\section*{Circuit, premises and conventions}

I consider a static inverter with an n-channel pull-down transistor and a p-channel pull-up transistor. Its input voltage $V_{\mathrm{in}}$ is set by an ideal voltage source, and its output voltage is $V$. Both are measured from ground, and the supply voltage is $V_{DD}$. The input steps from $0$ to $V_{DD}$ at $t=0$, so the output falls and the p-channel transistor is the opposing device.

Two capacitances meet at the output node. The coupling capacitance $C_M$ is the sum of the gate-drain capacitances of the two transistors and connects the output to the input. The load $C_L$ is the sum of all capacitances from the output to nodes at fixed potential. With this convention $C_M$ is not part of $C_L$.

My premises are these.
\begin{enumerate}
\item $C_L$ and $C_M$ do not depend on voltage.
\item Before the step the output rests at $V_{DD}$.
\item The input step takes no time, and the channel currents stay finite.
\item From the step to the crossing under study, the opposing device carries no net charge.
\item The two channels are the sole conducting paths to the output node.
\end{enumerate}

I count the pull-down current $I_n$ as positive when it flows from the output to ground. I count the pull-up current $I_p$ as positive when it flows from the supply into the output. The half-swing time $t_h$ is the time at which the falling output reaches $V_{DD}/2$. The input passes its own half-swing point at $t=0$, so $t_h$ is also the delay between the two half-swing crossings.

\section*{Charge balance at the output node}

The charge on the capacitor plates attached to the output is
\begin{equation}
Q = C_L V + C_M\,(V-V_{\mathrm{in}}) + Q_0 .
\label{eq:charge}
\end{equation}
The constant $Q_0$ collects the contributions of the fixed potentials at the far plates of $C_L$. It cancels in every difference of $Q$.

Charge conservation at the node gives
\begin{equation}
\frac{dQ}{dt} = -I_n + I_p .
\label{eq:kcl}
\end{equation}
I integrate this from just before the step, written $0^-$, to a later time $t$. With $Q_n=\int I_n\,dt$ and $Q_p=\int I_p\,dt$ over that interval,
\begin{equation}
Q_n - Q_p = Q(0^-) - Q(t) .
\label{eq:balance}
\end{equation}
The starting values are $V(0^-)=V_{DD}$ and $V_{\mathrm{in}}(0^-)=0$. Inserting Eq.~\eqref{eq:charge} at both times yields
\begin{equation}
Q_n - Q_p = C_L\,[V_{DD}-V(t)] + C_M\,[V_{DD}-V(t)+V_{\mathrm{in}}(t)] .
\label{eq:general}
\end{equation}
The right-hand side contains the end values of the two voltages and nothing about the path between them. The charge therefore does not depend on the current-voltage law of the pull-down transistor.

\section*{The charge removed up to half swing}

At $t_h$ I have $V=V_{DD}/2$ and $V_{\mathrm{in}}=V_{DD}$, and premise 4 sets $Q_p=0$. Equation~\eqref{eq:general} becomes
\begin{equation}
Q_h = C_L\,\frac{V_{DD}}{2} + C_M\left(\frac{V_{DD}}{2}+V_{DD}\right).
\end{equation}
Collecting the terms gives the half-swing charge
\begin{equation}
Q_h = \frac{(C_L+3C_M)\,V_{DD}}{2} .
\label{eq:half}
\end{equation}

The three can be read from the voltage across each capacitor. The voltage across $C_L$ changes by $V_{DD}/2$. The voltage $V-V_{\mathrm{in}}$ across $C_M$ starts at $+V_{DD}$ and arrives at $-V_{DD}/2$, a change of $3V_{DD}/2$. Per unit of capacitance, the coupling capacitor thus demands three times the charge that the load demands.

\section*{Full swing and other crossing levels}

For the full swing I extend premise 4 to the end of the transition, where $V=0$ and $V_{\mathrm{in}}=V_{DD}$. Equation~\eqref{eq:general} then gives
\begin{equation}
Q_f = (C_L+2C_M)\,V_{DD} .
\label{eq:full}
\end{equation}
The voltage across $C_M$ has now gone from $+V_{DD}$ to $-V_{DD}$, while that across $C_L$ has changed by $V_{DD}$. The ratio of the changes is two.

Both results belong to one family. Let the crossing level be $xV_{DD}$ with $0\le x<1$. The removed charge is
\begin{equation}
Q(x) = \left[(1-x)\,C_L + (2-x)\,C_M\right]V_{DD} .
\label{eq:qx}
\end{equation}
I define the count $m(x)$ by writing this as $(1-x)(C_L+mC_M)V_{DD}$. Comparison of the two forms gives
\begin{equation}
m(x) = \frac{2-x}{1-x} = 1+\frac{1}{1-x} .
\label{eq:mx}
\end{equation}
This yields $m(1/2)=3$ and $m(0)=2$. The derivative $dm/dx=1/(1-x)^2$ is positive, so an earlier crossing, at a higher output level, has a larger count.

The form of Eq.~\eqref{eq:mx} shows the cause. The output swing contributes a one, as it would for a grounded capacitor. The input swing contributes a fixed charge $C_MV_{DD}$, which is divided by the part of the output swing completed so far. At half swing that part is one half, and the fixed charge counts as two.

\section*{The same charge followed through time}

I now follow the waveform, which splits the charge of Eq.~\eqref{eq:half} into two parts. During the step no time passes and the currents are finite, so no charge crosses the channels. The node charge is the same just before and just after the step. With $V_{pk}$ for the output voltage just after it,
\begin{equation}
C_LV_{DD}+C_MV_{DD} = C_LV_{pk}+C_M\,(V_{pk}-V_{DD}) .
\end{equation}
Solving for $V_{pk}$ gives
\begin{equation}
V_{pk} = V_{DD}\,\frac{C_L+2C_M}{C_L+C_M}
= V_{DD}+\frac{C_M}{C_L+C_M}\,V_{DD} .
\label{eq:peak}
\end{equation}
The rising input lifts the output above the supply by the second term.

After the step $V_{\mathrm{in}}$ is constant, and Eqs.~\eqref{eq:charge} and \eqref{eq:kcl} with $I_p=0$ reduce to
\begin{equation}
(C_L+C_M)\,\frac{dV}{dt} = -I_n .
\label{eq:ode}
\end{equation}
In this interval $C_M$ acts as a grounded capacitor and counts once. The charge removed between $V_{pk}$ and $V_{DD}/2$ has two parts:
\begin{equation}
Q_h = \underbrace{(C_L+C_M)(V_{pk}-V_{DD})}_{C_MV_{DD}}
+ (C_L+C_M)\,\frac{V_{DD}}{2} .
\label{eq:parts}
\end{equation}
The first part brings the output back to the supply level. The second takes it from there to half swing. Their sum is $(C_L+3C_M)V_{DD}/2$, in agreement with Eq.~\eqref{eq:half}.

\section*{From charge to delay}

A delay needs a current as well as a charge. Let $\bar I=Q_h/t_h$ be the time average of the pull-down current between the step and the crossing. Then
\begin{equation}
t_h = \frac{(C_L+3C_M)\,V_{DD}}{2\bar I} .
\label{eq:avg}
\end{equation}
This holds for every pull-down law under the five premises, but $\bar I$ may itself depend on $C_M$. For the delay to carry the count of three, $\bar I$ must not change with $C_M$.

A sufficient condition is a pull-down transistor that stays in saturation with a constant current $I$ for all output voltages from $V_{DD}/2$ to $V_{pk}$. Then $\bar I=I$ and
\begin{equation}
t_h = \frac{(C_L+3C_M)\,V_{DD}}{2I} .
\label{eq:delay}
\end{equation}
By Eq.~\eqref{eq:parts} this time splits into $C_MV_{DD}/I$ spent above the supply level and $(C_L+C_M)V_{DD}/(2I)$ spent below it.

\section*{When the current depends on the output voltage}

To see what the constant current contributes, I let the pull-down current be a positive, continuous function $I(V)$ at full gate voltage. Separating variables in Eq.~\eqref{eq:ode} gives
\begin{equation}
t_h = (C_L+C_M)\int_{V_{DD}/2}^{V_{pk}}\frac{dV}{I(V)} .
\label{eq:tint}
\end{equation}
I expand this to first order in $C_M$. The prefactor has derivative one. By Eq.~\eqref{eq:peak} the upper limit has derivative $V_{DD}/C_L$ at $C_M=0$. The product rule then gives
\begin{equation}
\left.\frac{dt_h}{dC_M}\right|_{0}
= \int_{V_{DD}/2}^{V_{DD}}\frac{dV}{I(V)} + \frac{V_{DD}}{I(V_{DD})} .
\label{eq:slope}
\end{equation}
I define the harmonic mean current $I_H$ over the upper half of the swing by
\begin{equation}
\frac{1}{I_H} = \frac{2}{V_{DD}}\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{I(V)} .
\end{equation}
The delay without coupling is then $C_LV_{DD}/(2I_H)$. Writing the first-order delay as
\begin{equation}
t_h \simeq \frac{(C_L+m_tC_M)\,V_{DD}}{2I_H}
\end{equation}
and comparing with Eq.~\eqref{eq:slope}, I find the count in the delay,
\begin{equation}
m_t = 1+\frac{2I_H}{I(V_{DD})} .
\label{eq:mt}
\end{equation}

For constant current $I_H=I(V_{DD})$ and $m_t=3$. If $I(V)$ does not decrease with $V$ between $V_{DD}/2$ and $V_{DD}$, then $1/I(V)\ge 1/I(V_{DD})$ there. It follows that $I_H\le I(V_{DD})$ and $m_t\le 3$. To first order in $C_M$, the charge spent above the supply level is removed by the current $I(V_{DD})$. This is at least as large as the currents that act later, so that charge costs no more time per unit charge.

A resistor $R$ in place of the saturated transistor makes this explicit. With $I=V/R$, Eq.~\eqref{eq:tint} gives
\begin{equation}
t_h = R\,(C_L+C_M)\,\ln\frac{2(C_L+2C_M)}{C_L+C_M} .
\label{eq:res}
\end{equation}
The harmonic mean is $I_H=V_{DD}/(2R\ln 2)$, and Eq.~\eqref{eq:mt} becomes $m_t=1+1/\ln 2$, which is 2.44. The charge removed in the time of Eq.~\eqref{eq:res} is still $(C_L+3C_M)V_{DD}/2$. The three is thus a property of the charge, and it passes to the delay when the current is constant.

\section*{Replacement by a grounded capacitor}

Equation~\eqref{eq:delay} suggests replacing the coupling by a grounded capacitor $3C_M$. I compare the two waveforms at constant current. The coupled circuit follows
\begin{equation}
V(t) = V_{pk}-\frac{I\,t}{C_L+C_M} ,
\label{eq:true}
\end{equation}
and the replacement follows
\begin{equation}
V_g(t) = V_{DD}-\frac{I\,t}{C_L+3C_M} .
\label{eq:ground}
\end{equation}
Both equal $V_{DD}/2$ at the time of Eq.~\eqref{eq:delay}. For $C_M>0$ they are straight lines of different slope, so they meet at no other time. The coupled output starts higher and falls faster, with a slope larger by the factor $(C_L+3C_M)/(C_L+C_M)$.

The replacement is therefore tied to the half-swing crossing. Over the full swing it would demand the charge $(C_L+3C_M)V_{DD}$, which exceeds Eq.~\eqref{eq:full} by $C_MV_{DD}$.

\section*{The role of the input step}

To isolate what the step contributes, I relax premise 3 and let the input be at $uV_{DD}$ when the output crosses half swing, with $0\le u\le1$. Equation~\eqref{eq:general} gives
\begin{equation}
Q_n-Q_p = \frac{\left[C_L+(1+2u)\,C_M\right]V_{DD}}{2} .
\label{eq:ramp}
\end{equation}
The right-hand side has a count of three when $u=1$, that is, when the input has completed its swing before the output crossing. If the input is still rising at the crossing, then $u<1$ and the count is smaller. A step guarantees $u=1$. It also leaves the opposing device no time to deliver charge while its gate is moving. For an edge of finite duration that charge must be retained as $Q_p$ in Eq.~\eqref{eq:ramp}.

\section*{The opposing device}

I return to the step and ask when premise 4 is met. I describe the p-channel transistor by a threshold model. It conducts if the higher of its two channel terminals lies above the gate by more than $|V_{tp}|$, and otherwise it carries no current.

After the step its gate is at $V_{DD}$ and one channel terminal is at $V_{DD}$. The other is at $V\le V_{pk}$. The higher terminal thus lies above the gate by at most $V_{pk}-V_{DD}$. The device stays off throughout if
\begin{equation}
\frac{C_M}{C_L+C_M}\,V_{DD} \le |V_{tp}| .
\label{eq:off}
\end{equation}
For $|V_{tp}|<V_{DD}$ this is equivalent to
\begin{equation}
C_M \le C_L\,\frac{|V_{tp}|}{V_{DD}-|V_{tp}|} .
\label{eq:limit}
\end{equation}
Within the threshold model, premise 4 then holds with $Q_p=0$.

If the opposing device does carry charge, Eq.~\eqref{eq:balance} gives $Q_n=Q_h+Q_p$. For a constant pull-down current the delay becomes
\begin{equation}
t_h = \frac{Q_h+Q_p}{I} .
\label{eq:leak}
\end{equation}
While $V>V_{DD}$, a conducting channel carries charge from the output back to the supply. This makes a negative contribution to $Q_p$ and shortens the delay. While $V<V_{DD}$, it carries charge into the output and lengthens the delay.

\section*{The rising output}

The count is the same for the opposite transition. The input now steps from $V_{DD}$ to $0$, and the output starts at $0$. The node charge, apart from $Q_0$, begins at $-C_MV_{DD}$. At half swing it is $(C_L+C_M)V_{DD}/2$. The charge that the pull-up transistor must deliver is the difference,
\begin{equation}
\frac{(C_L+C_M)V_{DD}}{2}+C_MV_{DD}
= \frac{(C_L+3C_M)V_{DD}}{2} .
\end{equation}
Here the pull-down transistor is the opposing device, and its net charge is taken as zero.

\section*{Numerical illustration: a FinFET inverter cell}

I take a model FinFET inverter cell whose gate-drain coupling is 20\,\% of its load, so that $C_M/C_L$ has this value. The other parameters are assumed:
\begin{itemize}
\item a supply voltage $V_{DD}$ of 0.7 V,
\item a load $C_L$ of 1 fF,
\item a constant saturation current $I$ of 50 $\mu$A at full gate voltage,
\item a saturation voltage of 0.25 V for the pull-down transistor,
\item a threshold magnitude $|V_{tp}|$ of 0.25 V for the opposing transistor.
\end{itemize}
The coupling capacitance is 0.200 fF.

I first check the conditions. The half-swing level is 0.350 V, which lies above the saturation voltage. The pull-down current is therefore constant down to the crossing. By Eq.~\eqref{eq:peak} the step lifts the output to 0.817 V, which is 0.117 V above the supply. This is less than $|V_{tp}|$, so Eq.~\eqref{eq:off} is satisfied and the opposing device stays off in the threshold model.

Equation~\eqref{eq:half} gives a half-swing charge of 0.560 fC. The delay follows from Eq.~\eqref{eq:delay}:
\begin{equation}
t_h = \frac{(C_L+3C_M)V_{DD}}{2I} = 11.2\ \mathrm{ps} .
\end{equation}
Of this time, 2.80 ps pass while the output is above the supply level, and 8.40 ps pass between the supply level and half swing.

Without coupling the same cell would need 7 ps. The coupling thus multiplies the delay by 1.60. Counting $C_M$ twice, as is correct for the full-swing charge of 0.980 fC, would give a delay of 9.80 ps. That is too short by $C_MV_{DD}/(2I)$, or 1.40 ps. These values are results of the model cell with its assumed parameters.

The coupled output starts higher and falls faster than the output with a grounded capacitor $3C_M$, yet both reach half swing at the same time, whereas a grounded $2C_M$ brings the crossing too early. The figure shows the three output voltages after the input step, with $V_{DD}$ = 0.7 V, $C_L$ = 1 fF, $C_M$ = 0.200 fF and a constant current $I$ = 50 $\mu$A.

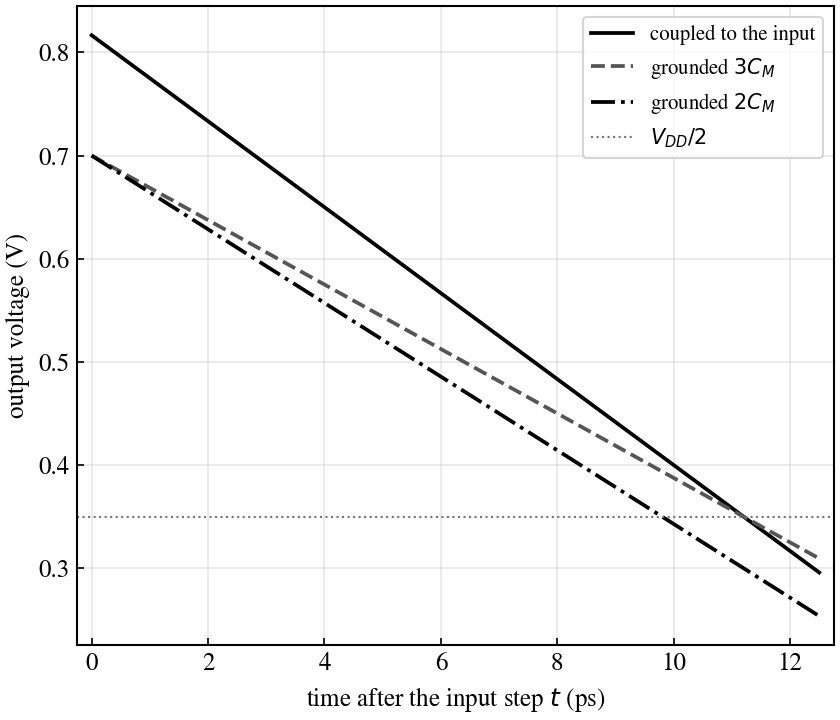

